# Hydrogenic donor depth and Mott density: comments on a silicon donor in AlGaN

**On "treated as a shallow donor".** The phrase stands for a model. Silicon in Al$_x$Ga$_{1-x}$N with $x$ = 0.3 is replaced by a fixed point charge $+e$ in a uniform medium. One electron moves around it in an isotropic parabolic band:

$$H=-\frac{\hbar^2}{2m^*}\nabla^2-\frac{e^2}{4\pi\varepsilon_0\varepsilon_r r}.$$

Energies are counted from the conduction band edge, and the donor depth $E_D$ is the positive binding energy. The mass ratio $\mu=m^*/m_0$ is assumed to be 0.25, and the static relative permittivity $\varepsilon_r$ is assumed to be 9.5. All results below belong to this model. The vacuum units are the Rydberg energy $\mathrm{Ry}=\hbar^2/(2m_0a_0^2)$ = 13.6 eV and the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(m_0e^2)$ = 0.0529 nm.

**On "the medium weakens the attraction": a wrong attempt.** The following argument is wrong and ends in a wrong depth.

> The mass multiplies the hydrogen binding energy by $\mu$. The medium divides the potential by $\varepsilon_r$, so it divides the binding energy by $\varepsilon_r$ as well:
>
> $$E_D=\mathrm{Ry}\,\frac{\mu}{\varepsilon_r}\qquad\text{(wrong)}$$
>
> This gives 358 meV. The ground state is $\psi\propto e^{-r/a_B}$ with $a_B=a_0\varepsilon_r/\mu$ = 2.01 nm.

**On the symptom.** The attempt's radius is right, and it convicts the attempt's energy. For the normalised $\psi$ the mean of $1/r$ is $1/a_B$, so

$$\langle V\rangle=-\frac{e^2}{4\pi\varepsilon_0\varepsilon_r a_B}=-2\,\mathrm{Ry}\,\frac{\mu}{\varepsilon_r^2}.$$

Its magnitude is 75.4 meV, less than the claimed binding energy. The kinetic energy would then have to be

$$\langle T\rangle=-E_D-\langle V\rangle=\mathrm{Ry}\,\mu\left(\frac{2}{\varepsilon_r^2}-\frac{1}{\varepsilon_r}\right),$$

which is −283 meV. But $\langle T\rangle=(\hbar^2/2m^*)\int|\nabla\psi|^2\,d^3r$ cannot be negative. The contradiction appears whenever $\varepsilon_r>2$. Setting $\varepsilon_r=1$ does not expose the slip, because the wrong and the right formula coincide there.

**On the faulty line.** It is the step from "divides the potential" to "divides the binding energy". The potential falls by one factor $\varepsilon_r$ *at fixed distance*. The electron does not stay at fixed distance: its radius grows by another factor $\varepsilon_r$. The mean potential energy, proportional to $1/(\varepsilon_r a_B)$, therefore falls as $1/\varepsilon_r^2$. The mean kinetic energy, proportional to $1/a_B^2$, falls in the same way.

**On the mended derivation.** Let $H$ act on $\psi=e^{-r/b}$ with $b$ still free. The radial Laplacian gives

$$\nabla^2\psi=\left(\frac{1}{b^2}-\frac{2}{br}\right)\psi,$$

and hence

$$H\psi=\left[-\frac{\hbar^2}{2m^*b^2}+\frac1r\left(\frac{\hbar^2}{m^*b}-\frac{e^2}{4\pi\varepsilon_0\varepsilon_r}\right)\right]\psi.$$

For an eigenfunction the $1/r$ term must vanish. This fixes $b$:

$$b=a_B=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{m^*e^2}=a_0\,\frac{\varepsilon_r}{\mu}.$$

The remaining constant is the energy. The function has no node, so it is the ground state, and

$$E_D=\frac{\hbar^2}{2m^*a_B^2}=\mathrm{Ry}\,\frac{\mu}{\varepsilon_r^2}.$$

The model donor lies 37.7 meV below the band edge.

The wrong depth crosses $|\langle V\rangle|$ at $\varepsilon_r=2$ and lies above it at every larger permittivity, where the attempt would need a negative kinetic energy. Both depths and $|\langle V\rangle|$ are plotted against $\varepsilon_r$ with the mass ratio held at $\mu$ = 0.25. The two depths start together at $\varepsilon_r=1$ and then separate, while the mended depth stays below $|\langle V\rangle|$ throughout.

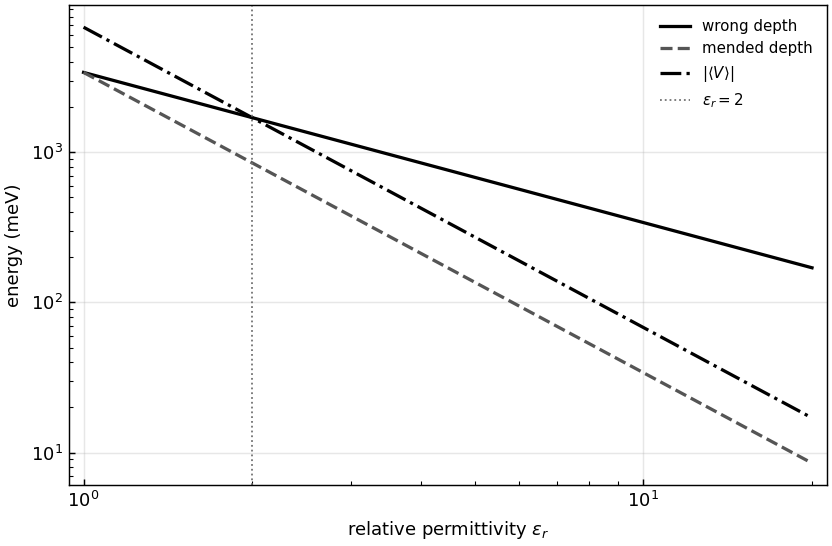

**On "the Mott criterion".** The criterion compares the Bohr radius with the mean donor spacing $n^{-1/3}$. For uncompensated donors in the low-temperature limit it is taken as

$$n_c^{1/3}a_B=C,\qquad n_c=\left(\frac{C\mu}{a_0\varepsilon_r}\right)^3,$$

with an assumed constant $C$ = 0.26. The model turns metallic at $n_c$ = 2.16 × 10¹⁸ cm$^{-3}$, where the mean spacing $a_B/C$ is 7.73 nm. The permittivity enters $n_c$ as $\varepsilon_r^{-3}$ and $E_D$ as $\varepsilon_r^{-2}$, so the two quantities do not scale together.

**On the size of the error.** The slip multiplies the depth by $\varepsilon_r$:

| Quantity | Wrong | Mended |
|---|---|---|
| $E_D$ (meV) | 358 | 37.7 |

The excess is 320 meV. The Mott density escapes as long as $a_B$ is taken from the Hamiltonian. It does not escape if the radius is recovered from the depth through

$$a_B=\frac{e^2}{8\pi\varepsilon_0\varepsilon_rE_D}.$$

This relation is correct, but the wrong depth turns it into $a_0/\mu$ = 0.212 nm. The radius is then too small by a factor $\varepsilon_r$, and the density too large by $\varepsilon_r^3$ = 857. The false transition would sit at 1.85 × 10²¹ cm$^{-3}$.